HOW A SQUEEZED BARRIER CHANGES TUNNELLING SPLITTINGS

A particle tunnels between two equivalent wells along x while it vibrates across its path along y. If the frequency of the transverse vibration changes on the way, each transverse quantum changes the tunnelling splitting by a fixed factor. This guide derives that factor. At each "Predict" mark, cover the lines below it and write down your own answer first.

1. PREMISES AND CONVENTIONS

Coordinates are mass-weighted: x and y are displacements multiplied by the square root of the mass. The Hamiltonian is then

H = −(ħ²/2)(∂²/∂x² + ∂²/∂y²) + V₀(x) + ½ w(x)² y².

Here w(x) is an angular frequency. A prime means d/dx. Four premises are used.

(P1) V₀ is smooth and even. It has two minima, at x = ±a, with V₀(±a) = 0 and V₀″(±a) = ω². Elsewhere V₀ is positive.

(P2) w is smooth, even and positive in the region that the states occupy. Its value at the minima is w₀ = w(±a).

(P3) The y motion is adiabatic: its quantum number n is kept along the path.

(P4) The splitting is taken to leading order as ħ → 0 with V₀ and w fixed. The state localised in one well has the decaying semiclassical form from its well up to the midpoint x = 0.

For each n, the lowest pair of states along x consists of an even state with energy E₊ and an odd state with energy E₋. The splitting is Dₙ = E₋ − E₊. The symbol D(1D) denotes the same quantity for V₀ alone, without any y motion.

Imaginary time τ follows from t = −iτ. This substitution reverses the sign of the kinetic energy, so the zero-energy path from one minimum to the other obeys

½ (dx/dτ)² = V₀(x), hence dτ = dx/|v| with |v| = √(2V₀).

The goal is to show that

Dₙ = D(1D) exp[−(n + ½) J], J = ∫ (w − w₀) dτ,

where the integral runs once across the barrier, from x = −a to x = a.

2. REMOVE THE TRANSVERSE COORDINATE

At fixed x, the y motion is a harmonic oscillator with eigenfunctions φₙ(y; x) and energies ħ(n + ½)w(x). Expand the full state as Ψ = Σₖ Fₖ(x) φₖ(y; x), insert it into HΨ = EΨ, and project on φₘ:

−(ħ²/2)[Fₘ″ + 2 Σₖ dₘₖ Fₖ′ + Σₖ eₘₖ Fₖ] + [V₀ + ħ(m + ½)w] Fₘ = E Fₘ,

with dₘₖ = ⟨φₘ|∂φₖ/∂x⟩ and eₘₖ = ⟨φₘ|∂²φₖ/∂x²⟩.

Predict: which levels does a change of w couple to level n?

A change of w rescales the y axis. With the ladder operators b and b† of the oscillator, the generator of this rescaling gives

∂φₙ/∂w = (1/4w)(b² − b†²) φₙ.

So n couples to n ± 2, and dₙₙ = 0. The upward coupling has magnitude

|dₙ₊₂,ₙ| = √((n+1)(n+2)) |w′|/(4w).

Under the barrier, Fₙ′ is −|v|Fₙ/ħ to leading order for a state that decays to the right. The coupling term therefore has the size ħ|v| |dₙ₊₂,ₙ| Fₙ. Divide by the level gap 2ħw and use |v||w′| = |dw/dτ|:

μₙ = √((n+1)(n+2)) |dw/dτ| / (8w²).

This ratio contains no ħ, so adiabaticity is a premise separate from the limit ħ → 0. For n = 0 and n = 1 there is no lower level of the same y parity, and μₙ measures the one first-order coupling that is dropped. For n ≥ 2, premise P3 also drops the coupling down to n − 2.

The diagonal term −(ħ²/2)eₙₙ is of order ħ². The derivation below uses orders ħ⁰ and ħ¹, so this term does not enter. What remains is a one-dimensional equation:

−(ħ²/2) F″ + Uₙ F = E F, Uₙ(x) = V₀(x) + ħ(n + ½) w(x).

3. EXPRESS THE SPLITTING THROUGH ONE LOCALISED STATE

Let F₊ and F₋ be the real, normalised even and odd solutions of the pair, with signs chosen so that both are positive in the left well. Multiply the equation for F₋ by F₊, multiply the equation for F₊ by F₋, and subtract:

Dₙ F₊F₋ = −(ħ²/2) (F₊F₋′ − F₋F₊′)′.

Predict: integrate from −∞ to 0. Which boundary term survives?

At x = 0 the odd function vanishes, and so does the slope of the even one. Therefore

Dₙ ∫₋∞⁰ F₊F₋ dx = −(ħ²/2) F₊(0) F₋′(0).

Now define the left-localised state L = (F₊ + F₋)/√2. Its mirror image is L(−x) = (F₊ − F₋)/√2. Three relations follow:

F₊(0) = √2 L(0),
F₋′(0) = √2 L′(0),
2F₊F₋ = L(x)² − L(−x)².

Let q be the probability of finding L at x > 0. The integral of F₊F₋ over the left half is then (1 − 2q)/2, and

Dₙ (1 − 2q) = −2ħ² L(0) L′(0).

As ħ → 0 the state L concentrates at x = −a, so q → 0 and

Dₙ = −2ħ² L(0) L′(0).

The splitting is now fixed by the amplitude and slope of one state at the midpoint.

4. FIND THE LOCALISED STATE UNDER THE BARRIER

By P4, write L = C exp[−σ(x)/ħ − χ(x)] with σ and χ independent of ħ. Two differentiations give

L″/L = (σ′/ħ + χ′)² − σ″/ħ − χ″.

The energy is also needed to first order in ħ. Near x = −a the well is harmonic with frequency ω, and the transverse energy there is ħ(n + ½)w₀. If w has a slope at the minimum, it adds a linear term with a coefficient of order ħ. A linear term displaces the oscillator and lowers its energy by the squared coefficient over 2ω², which is of order ħ². Hence

E = ħ[ω/2 + (n + ½)w₀] + terms of higher order.

Predict: at which order does w first appear, in σ or in χ?

Collect powers of ħ in the equation for L.

Order ħ⁰: σ′² = 2V₀.

Order ħ¹: σ′χ′ = ½(σ″ − ω) + (n + ½)(w − w₀).

The function σ does not contain w. The squeezing enters through χ alone. With σ′ = √(2V₀) = |v| and σ(−a) = 0, integration from the minimum gives

σ(x) = ∫ |v| dx′,
χ(x) = ∫ (σ″ − ω)/(2|v|) dx′ + (n + ½) ∫ (w − w₀)/|v| dx′,

each integral running from −a to x. Near the minimum, |v| vanishes as ω(x + a). The numerators σ″ − ω and w − w₀ vanish there at least linearly too, so both integrands stay finite.

The constant C follows from normalisation. The state occupies a region of width √(ħ/ω) around −a. As ħ → 0, χ tends to 0 over this region and σ tends to ω(x + a)²/2. The Gaussian integral gives C² = √(ω/(πħ)), and this value contains neither n nor w.

5. ASSEMBLE THE RESULT

To leading order L′(0) = −|v(0)| L(0)/ħ, so

Dₙ = 2ħ |v(0)| L(0)² = 2ħ |v(0)| √(ω/(πħ)) exp[−2σ(0)/ħ − 2χ(0)].

Predict: χ(0) contains an integral over half the barrier. What does the factor 2 in the exponent do to it?

Because V₀ and w are even, twice the integral from −a to 0 is the integral from −a to a:

2(n + ½) ∫₋ₐ⁰ (w − w₀)/|v| dx = (n + ½) ∫₋ₐᵃ (w − w₀)/|v| dx = (n + ½) J.

All other factors in Dₙ are those of V₀ alone, and their product is D(1D). Therefore

Dₙ = D(1D) exp[−(n + ½) J], J = ∫ (w − w₀) dτ.

Three consequences follow.

First, the ratio of successive splittings is Dₙ₊₁/Dₙ = exp(−J), whatever n is.

Second, the sign of J decides the direction. A mode that is stiffer than w₀ throughout the barrier has J > 0, and its excitation suppresses tunnelling. A mode that is softer throughout has J < 0, and its excitation promotes tunnelling. If w − w₀ changes sign on the way, the time-weighted integral decides.

Third, the ground state is affected too: D₀ = D(1D) exp(−J/2). This half quantum is the effect of the zero-point motion.

6. A BARRIER THAT CAN BE INTEGRATED BY HAND

Take the quartic double well

V₀ = ω²(x² − a²)²/(8a²).

Its curvature at the minima is ω², as P1 requires, and its barrier height is V₀(0) = ω²a²/8. Between the minima the imaginary-time speed is |v| = ω(a² − x²)/(2a). Integrating dx/dτ = |v| gives the path x = a tanh(ωτ/2).

Let the transverse frequency be

w(x) = w₀ + w₁(1 − x²/a²),

used where it is positive. At the top of the barrier it equals w₀ + w₁.

Predict: what happens to (w − w₀)/|v| as a function of x?

The factor a² − x² cancels and leaves the constant 2w₁/(ωa). Multiplying by the path length 2a gives

J = 4w₁/ω.

The one-dimensional splitting needs two more integrals. The action across the barrier is

S = ∫₋ₐᵃ |v| dx = 2ωa²/3, and 2σ(0) = S.

With σ″ = −ωx/a, the first part of χ′ is −1/(a − x). Its integral from −a to 0 is −ln 2, which multiplies L(0)² by 4. With |v(0)| = ωa/2,

D(1D) = 4ħωa √(ω/(πħ)) exp[−2ωa²/(3ħ)].

There is a second route to J. Define βₙ = 4ħ(n + ½)w₁/ω² and complete the square:

V₀ + ħ(n + ½)(w − w₀) = (ω²/8a²)[(x² − a² − βₙ)² − βₙ²].

The adiabatic potential is again a quartic double well, with a² replaced by a² + βₙ and with the same coefficient of x⁴. For w₁ > 0, each quantum moves the wells apart.

Predict: how does the action change to first order in ħ?

The new action is Sₙ = (2ω/3a)(a² + βₙ)^(3/2). Its first-order change is ωβₙ = ħ(n + ½)·4w₁/ω. Divided by ħ, this is (n + ½)J, in agreement with the direct integral.

7. NUMERICAL ILLUSTRATION: A HYDROGEN DEFECT IN A MODEL GATE OXIDE

Consider a model gate oxide in which a hydrogen atom of mass 1.008 amu tunnels between two equivalent sites. The y coordinate is its vibration perpendicular to the hop. The rest of the oxide is held fixed, and the potential is the one of section 6. The following parameters are assumed:

half the distance between the sites, ℓ = 0.6 Å
well quantum along the hop, ħω = 150 meV
transverse quantum at the sites, ħw₀ = 100 meV
stiffening at the barrier top, ħw₁ = 15 meV

All results below belong to this model.

Step 1: the barrier. With a = ℓ√m, the dimensionless well parameter is ωa²/ħ = mωℓ²/ħ = 13.0. The barrier height is 244 meV, which lies above the well's zero-point energy ħω/2 = 75 meV. The action is S/ħ = 8.68.

Step 2: the adiabatic premise. Along the path, |dw/dτ| = w₁ω|s|(1 − s²) with s = x/a. For n = 1 the largest value of μ₁ on the path is 0.022, which is below one tenth.

Step 3: the squeezing integral. J = 4w₁/ω = 0.400.

Predict: does one transverse quantum raise or lower the splitting here?

Since J > 0, it lowers it. The formulas give

D(1D) = 0.207 meV
D₀ = 0.170 meV
D₁ = 0.114 meV
D₁/D₀ = exp(−J) = 0.670

Step 4: a test without the adiabatic and semiclassical premises. The two-dimensional Hamiltonian of section 1 is diagonalised numerically. The x motion is represented by sinc functions on 40 grid points with spacing 0.4 √(ħ/ω), centred on x = 0. The y motion is represented by the two lowest oscillator functions of frequency w₀ with the required parity: levels 0 and 2 for the first pair, levels 1 and 3 for the second. The two lowest eigenvalues in each parity class give

D₀ = 0.152 meV
D₁ = 0.106 meV
D₁/D₀ = 0.696

The ratio agrees with exp(−J) to within one tenth, and both diagonalisations confirm the sign: the excited pair has the smaller splitting.

Step 5: reverse the sign of w₁, so that the mode softens at the barrier by the same amount. Then J changes sign, and the formula gives D₁/D₀ = 1.49. In this model, the same transverse quantum that suppresses tunnelling through the stiffened barrier promotes it through the softened one.

The tunnelling splitting Dₙ given by the formula is plotted against ħw₁ for n = 0 and n = 1, with the mass 1.008 amu, ℓ = 0.6 Å and ħω = 150 meV held fixed. Both curves pass through D(1D) at w₁ = 0, where the transverse frequency is constant along the path. D₁ varies more steeply than D₀, so it lies above D₀ for a softened barrier and below it for a stiffened one.

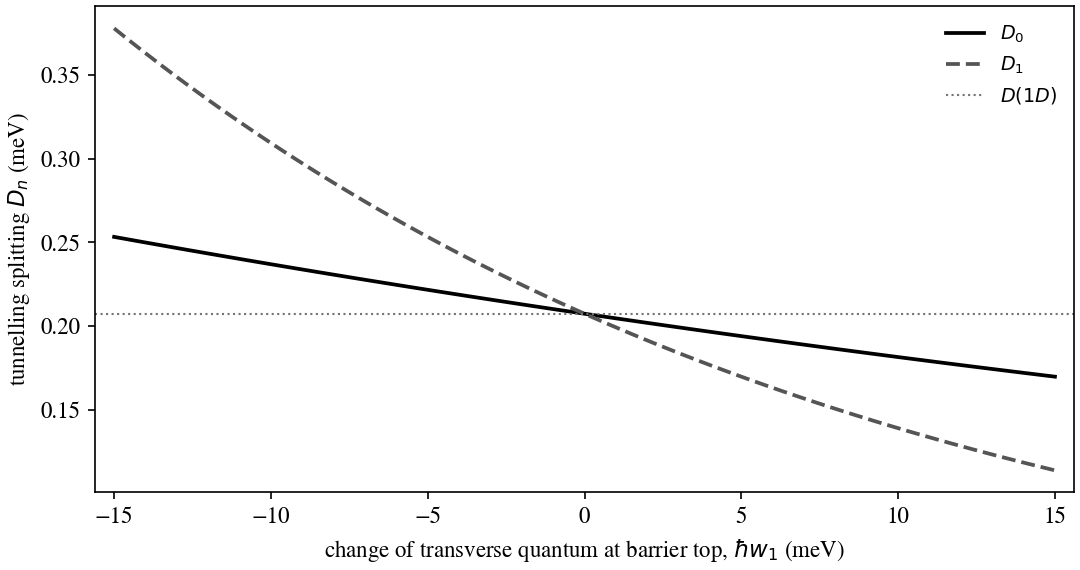

